Recapture of secondary electrons: the assumption of a planar retarding field

An electrode that has charged positive under an ion beam pulls back part of the secondary electrons that the beam releases from it. The rest escape and add to its positive charge. We derive the escaping fraction for a planar retarding field, locate the step that uses planarity, and repeat the calculation for curved electrodes. The result is then evaluated for a tungsten gate electrode.

Premises and the planar result

The electrode faces a collector, an equipotential surface at which electrons are removed, across a gap of width d. The electrostatic potential just outside the electrode exceeds that of the collector by V > 0. An electron that crosses the gap therefore gains the potential energy U = eV, where e is the elementary charge. The work function φ is an energy, and we write q = U/φ. The escape fraction F is the share of the emitted electrons that reach the collector, and 1 − F is the recaptured share. There are five premises.

First, the kinetic energy E of an electron just outside the surface has the normalised distribution

f(E) = 6φ²E/(E + φ)⁴,  0 < E < ∞,  (1)

independent of V and of the shape of the electrode.

Second, emission is uniform over the electrode and follows the cosine law at every energy. Let θ be the angle from the local normal, ψ the azimuth, dΩ the element of solid angle and σ = sin²θ. The probability of a direction is

(1/π) cos θ dΩ = (1/π) cos θ sin θ dθ dψ = dσ dψ/(2π).  (2)

Thus σ is uniformly distributed between 0 and 1, and ψ between 0 and 2π. The electron starts with energy Eσ in its motion along the surface and E(1 − σ) in its motion along the normal.

Third, the electrons move by nonrelativistic classical mechanics, without collisions, in a static electric field. The gap contains no space charge and no magnetic field.

Fourth, an electron is absorbed at its first contact with the collector or its first return to the electrode.

Fifth, electrode and collector are infinite parallel planes. This is the premise to be examined; the other four are kept throughout.

Between parallel planes the force has no component along the surface, so the tangential energy Eσ is conserved. The potential energy rises linearly across the gap, and the electron arrives if its normal kinetic energy is still positive at the collector:

E − U − Eσ > 0.  (3)

For E > U this reads σ < w, where w = 1 − U/E. Since σ is uniform, the probability of escape at energy E is w, and for E < U it is zero. The substitution y = E + φ gives

F₀(U) = ∫_U^∞ (1 − U/E) f(E) dE
  = 6φ² ∫_(φ+U)^∞ [y⁻³ − (φ + U)y⁻⁴] dy
  = [φ/(φ + U)]² = 1/(1 + q)².  (4)

Where planarity enters

Equations (1) and (2) describe the source and contain no property of the gap. The term U in (3) follows from conservation of energy and is the same for any shape. Planarity enters through the term Eσ: translational symmetry keeps the tangential energy at its initial value, so none of it can be spent on climbing the barrier.

The weight of this step can be found by removing it altogether. In any geometry an electron needs E > U to reach the collector, so F cannot exceed

F_E = ∫_U^∞ f(E) dE = φ²(φ + 3U)/(φ + U)³ = F₀ [1 + 2q/(1 + q)].  (5)

Of the electrons with enough energy to cross, a planar field turns back the share 1 − F₀/F_E = 2q/(1 + 3q) because of their direction. These are the electrons that a change of geometry can release.

To drop the fifth premise in a controlled way, we give the electrode a radius of curvature a and the collector the radius b = a + d. The parameter is

x = d/a,

and the planar case is x → 0. We treat concentric spheres first and coaxial cylinders afterwards.

Concentric spheres

Let r be the distance from the centre and s = a/r, so that s runs from 1 at the electrode to a/b at the collector. Laplace's equation gives the potential energy U(1 − s)/(1 − a/b), measured from the electrode. The force is central, and the conserved quantity is now the angular momentum. The tangential velocity falls as 1/r, and the tangential energy at radius r is Eσs². The radial kinetic energy is what remains:

K(s) = E − U(1 − s)/(1 − a/b) − Eσs².  (6)

The electron reaches the collector if K stays positive across the whole gap. Because d²K/ds² = −2Eσ is not positive, K is concave in s, and a concave function that is positive at both ends of an interval is positive between them. At the electrode K = E(1 − σ), which is positive for an emitted electron. The value at the collector therefore decides the matter, and no barrier inside the gap has to be considered. An electron whose K reaches zero before the collector reverses its radial motion and returns to the electrode. Setting s = a/b gives the escape condition

E − U − Eσ(1 − g) > 0,  with g = 1 − (a/b)² = 1 − 1/(1 + x)².  (7)

Comparison with (3) shows the meaning of g. It is the fraction of the initial tangential energy that is converted into radial motion during the crossing. The conversion occurs because the local normal turns as the electron moves sideways, so that a velocity which was tangential at the start acquires an outward component.

Condition (7) is σ < w/(1 − g). Since σ cannot exceed 1, the probability of escape at an energy E > U is

P_s(E) = min[1, w/(1 − g)].  (8)

The two branches meet where w = 1 − g, that is, at the energy E₁ = U/g. Between U and E₁ the planar probability is multiplied by the constant 1/(1 − g). Above E₁ electrons escape in every direction of emission.

To integrate (8) over the spectrum, we use the branch w/(1 − g) for all E > U and subtract the excess that this counts above E₁. The excess is

w/(1 − g) − 1 = (g − U/E)/(1 − g) = g(1 − E₁/E)/(1 − g).

Its integral from E₁ to infinity has the form of (4), with E₁ in place of U. The escape fraction for spheres is consequently a combination of two planar fractions:

F_s = [F₀(U) − g F₀(U/g)]/(1 − g).  (9)

Inserting (4) and using 1/(1 − g) = (1 + x)², we obtain

F_s/F₀ = (1 + x)²(1 − δ),  with δ = g³(1 + q)²/(g + q)².  (10)

The numerator of 1 − δ, namely (g + q)² − g³(1 + q)², is divisible by 1 − g. Carrying out the division gives a second form,

F_s/F₀ = 1 + gq[q + (2 + q)g]/(g + q)².  (11)

Three limits follow from (11). At g = 0 the planar result returns. At q = 0, with g > 0, the ratio is 1, so that every electron escapes from an uncharged electrode. At g = 1, the limit of a sphere much smaller than the gap, the ratio is 1 + 2q/(1 + q), and F_s reaches the ceiling (5). Since P_s does not decrease with g at any energy, F_s rises monotonically from F₀ to F_E as the electrode is made smaller at a fixed gap.

The first correction

For small x at fixed q > 0 we have g = 2x + O(x²), so δ begins at third order. Equation (10) then expands as

F_s/F₀ = 1 + 2x + x² − 8(1 + 1/q)²x³ + O(x⁴).  (12)

The first correction to the planar result is the term 2x:

F_s ≈ [φ/(φ + eV)]² (1 + 2d/a).  (13)

It is positive, so a convex electrode recaptures fewer electrons than a flat one. As a relative correction it contains neither φ nor V.

The coefficient 2 is also independent of the form of the spectrum. Equation (9) holds for any normalised f, provided F₀ is understood as the first integral in (4). The quantity F₀(U/g) is smaller than the weight of the spectrum above U/g, and that weight tends to zero with g. The subtracted term in (9) therefore vanishes faster than g, and the factor 1/(1 − g) supplies the whole first-order change. The spectrum (1) determines the order at which the subtracted term appears: its tail falls as E⁻³, which makes F₀(U/g) proportional to g² and δ proportional to g³.

The error of (13) can be bounded. The definition of g gives g < 2x, and g + q > q, so that

0 < δ < 8(1 + 1/q)²x³.  (14)

In (12) the quadratic term is x/2 times the linear one, and the magnitude of the cubic term is [2x(1 + q)/q]² times the linear one. Both ratios are small if

2d/a ≪ q/(1 + q) = eV/(φ + eV).  (15)

This is the condition for using (13). It becomes more restrictive as V falls, in agreement with the limit q = 0 of (11), where no electrons are recaptured and curvature has none to release.

The correction can also be expressed as a voltage. A small increase ΔV lowers ln F₀ by 2eΔV/(φ + eV), while curvature raises ln F by 2x. To first order, the curved electrode holds back the same share of its electrons as the flat one when its potential is higher by

ΔV = (φ/e + V) d/a.  (16)

Coaxial cylinders

A long conducting line is curved in one direction and straight in the other. We represent it by an infinite cylinder of radius a inside a coaxial collector of radius b, and measure the azimuth ψ from the direction around the axis. The initial tangential energy then consists of Eσ cos²ψ around the axis and Eσ sin²ψ along it. The second part is conserved, while the first falls as 1/r² by conservation of angular momentum, r now being the distance from the axis. With t = ln(r/a), the potential energy is Ut/ln(b/a), and the radial kinetic energy is

K(t) = E − Ut/ln(b/a) − Eσ sin²ψ − Eσ cos²ψ exp(−2t).

Its second derivative, −4Eσ cos²ψ exp(−2t), is not positive, so the value at the collector again decides. The escape condition is

E − U − Eσ(1 − g cos²ψ) > 0,  (17)

with the same g as before. At each azimuth this is condition (7) with g replaced by g cos²ψ. Regard F_s as the function of g given by (11), and let angle brackets denote the mean over ψ. Then

F_c = ⟨F_s(g cos²ψ)⟩.  (18)

The mean is evaluated with the standard integral

⟨1/(u + v cos²ψ)⟩ = 1/√[u(u + v)],  u > 0, u + v > 0.  (19)

Write the ratio (10) as 1/(1 − g) − δ/(1 − g) and make the replacement in both terms. By (19), the mean of the first term is 1/√(1 − g) = 1 + x. The leading part of the second is 8(1 + 1/q)²x³ cos⁶ψ, and ⟨cos⁶ψ⟩ = 5/16. Hence

F_c/F₀ = 1 + x − (5/2)(1 + 1/q)²x³ + O(x⁴).  (20)

The first correction for the cylinder is half that for the sphere. Let κ₁ and κ₂ be the principal curvatures of the electrode, counted positive when it is convex. Both equal 1/a for the sphere, and they are 1/a and 0 for the cylinder. For these two shapes the first-order results combine into

F ≈ F₀ [1 + (κ₁ + κ₂)d].  (21)

For arbitrary x, we resolve (11) into partial fractions in g:

F_s/F₀ = (1 + q)² − q²(3 + 2q)/(q + g) + q³(1 + q)/(q + g)².

The mean of 1/(q + g cos²ψ) is given by (19). Its derivative with respect to q, with the sign reversed, gives the mean of the square, (2q + g)/(2[q(q + g)]^(3/2)). Therefore

F_c/F₀ = (1 + q)² − q^(3/2)(3 + 2q)/(q + g)^(1/2) + q^(3/2)(1 + q)(2q + g)/[2(q + g)^(3/2)].  (22)

For a line much thinner than the gap, g → 1 and

F_c/F₀ → (1 + q)² − q^(3/2)(5 + 2q)/[2√(1 + q)].  (23)

This limit lies below the ceiling (5), since by (17) the energy of motion along the axis remains unavailable however thin the line is.

The correction as a ratio of areas

The leading factors (1 + x)² for spheres and 1 + x for cylinders are in each case the area of the collector divided by the area of the electrode. Liouville's theorem explains this and yields a bound for other shapes.

Take an equipotential electrode of any shape and of area A_a, and a collector of area A_b ≥ A_a, under the first four premises. Let n be the density of electrons in phase space, p their momentum and m their mass. The number that cross unit area in unit time within dE and dΩ is n p² cos θ dE dΩ, because the speed multiplied by dp equals dE. Uniform cosine emission thus means that n at the electrode has one value n(E) for all points and all outgoing directions. The integral of cos θ over a hemisphere is π, and p² = 2mE, so the rate of emission within dE is 2πm n(E) E A_a dE.

By Liouville's theorem n is constant along a trajectory. At the collector it equals n(E) in those directions from which a trajectory, traced backward, leads to the electrode, and it is zero in the others. There p² = 2m(E − U). Let χ, a number between 0 and 1, be the filled share of the collector's area and incoming directions, weighted with cos θ. The rate of arrival is then 2πm n(E)(E − U)χA_b dE. Division by the rate of emission gives the probability of escape,

P(E) = χ (A_b/A_a) w.  (24)

For spheres and for cylinders, (8) and (17) with (19) show that χ = 1 at all energies between U and E₁. In this range the collector receives electrons from every direction, and the current per unit collector area is the same as in the planar case. The escape fraction is larger because there is more collector area for each unit of emitting area.

For any shape, χ ≤ 1 and P ≤ 1, so that P ≤ min[1, wA_b/A_a]. This is the spherical probability (8) with 1 − g = A_a/A_b. Integration over the spectrum gives

F ≤ F_s,  with F_s evaluated at g = 1 − A_a/A_b.  (25)

Among all geometries with a given ratio of areas, none lets more electrons escape than concentric spheres. In particular, the relative excess of F over F₀ cannot be larger than A_b/A_a − 1.

Size of the correction for a tungsten gate

Take a tungsten gate electrode with the given work function φ = 4.5 eV, charged to V = +10 V, so that q = 2.22. The planar formula gives F₀ = 0.0963: a share of 90.4 % of the secondary electrons is recaptured. The ceiling (5) is F_E = 0.229, or 2.38 times F₀. Of the electrons with enough energy to leave, the planar field turns back 58.0 %.

By (21), the first correction to the escape fraction is 0.193 d/a for a spherical electrode and 0.0963 d/a for a cylindrical one. Condition (15) requires 2d/a to be small compared with 0.690.

The values of φ and V fix no length, so the geometry has to be supplied by a model. We assume a gap d = 0.1 mm and, to begin with, a gently curved spherical electrode of assumed radius a = 2 mm. The numbers that follow belong to this model. Here x = 0.05, g = 0.0930 and E₁ = 108 eV. The first correction raises the escape fraction by 10 %, from 0.0963 to 0.1059.

The remaining terms of (10) can be given separately. The term x² adds 0.25 % of F₀, and the term (1 + x)²δ removes 0.17 % of F₀. The full result is F_s = 0.1060, an increase of 10.08 %. The equivalent voltage (16) is 0.725 V, while solving (10) for the potential that restores the planar escape fraction gives 0.714 V. A cylinder of the same radius has F_c = 0.1011, an increase of 4.95 %.

For comparison, replacing the given φ by the compiled work function of polycrystalline tungsten, 4.55 eV (Tran 2019), raises F₀ by 1.5 %. The first correction for a sphere is of that size at d/a = 0.0077.

The table keeps the gap fixed and runs through a set of assumed radii. It compares the first-order factors with the full ratios (10) and (22).

a (mm)    d/a    1 + 2d/a    F_s/F₀    1 + d/a    F_c/F₀
10    0.01    1.020    1.020    1.010    1.010
2    0.05    1.100    1.101    1.050    1.049
0.5    0.20    1.400    1.373    1.200    1.180
0.2    0.50    2.000    1.731    1.500    1.350
0.1    1.00    3.000    2.017    2.000    1.489
0.001    100    201    2.379    101    1.668

For the sphere, the linear term overstates the full correction by a tenth at d/a = 0.23. Beyond d/a = q/(1 + q) = 0.690 the first-order formula exceeds the ceiling (5), and (10) must be used. In the last row the spherical electrode has F_s = 0.229, which agrees with F_E to within one part in a thousand. The thin line of that row has F_c = 0.161, which agrees with the limit (23) to the same accuracy. For a gate much smaller than the gap, the escape fraction of either model thus ceases to depend on the assumed lengths.

Both full results follow their first-order lines at small d/a and then bend below them, as the logarithmic plot of the relative excess F/F₀ − 1 shows for φ = 4.5 eV and V = 10 V. The sphere levels off at 1.38, set by the ceiling (5), and the cylinder at 0.668, set by the thin-line limit (23).

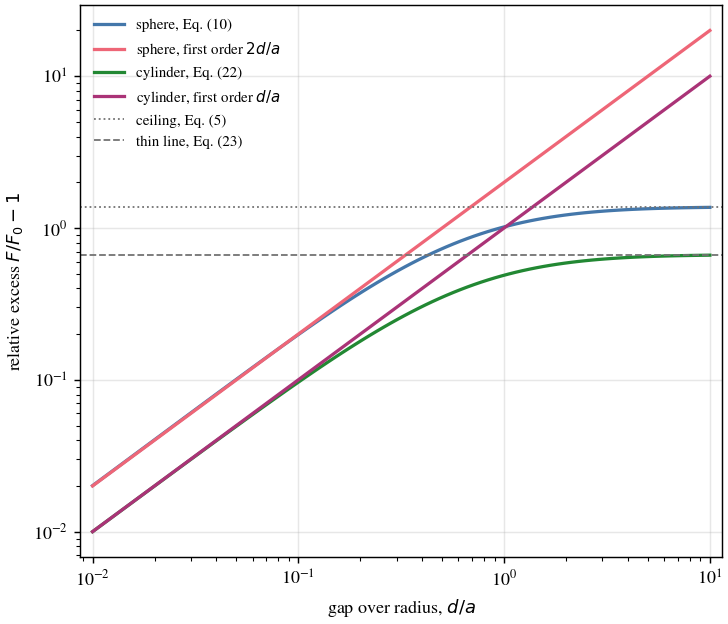

The effect on charging follows from the balance of currents. Let singly charged ions bring a current I_i to the electrode, and let each release γ electrons, with an assumed yield γ = 2. The ions and the escaping electrons together deliver positive charge at the rate

I = I_i(1 + γF).  (26)

The planar formula gives I/I_i = 1.19, and a change of geometry alters I by the relative amount γ(F − F₀)/(1 + γF₀). This is 1.6 % for the sphere of radius 2 mm. For the sphere of radius 0.001 mm it is 22 %, and for the line of that radius 11 %. Under the first four premises, at this potential and yield, the ceiling (5) limits the increase to 22 % for an electrode of any shape.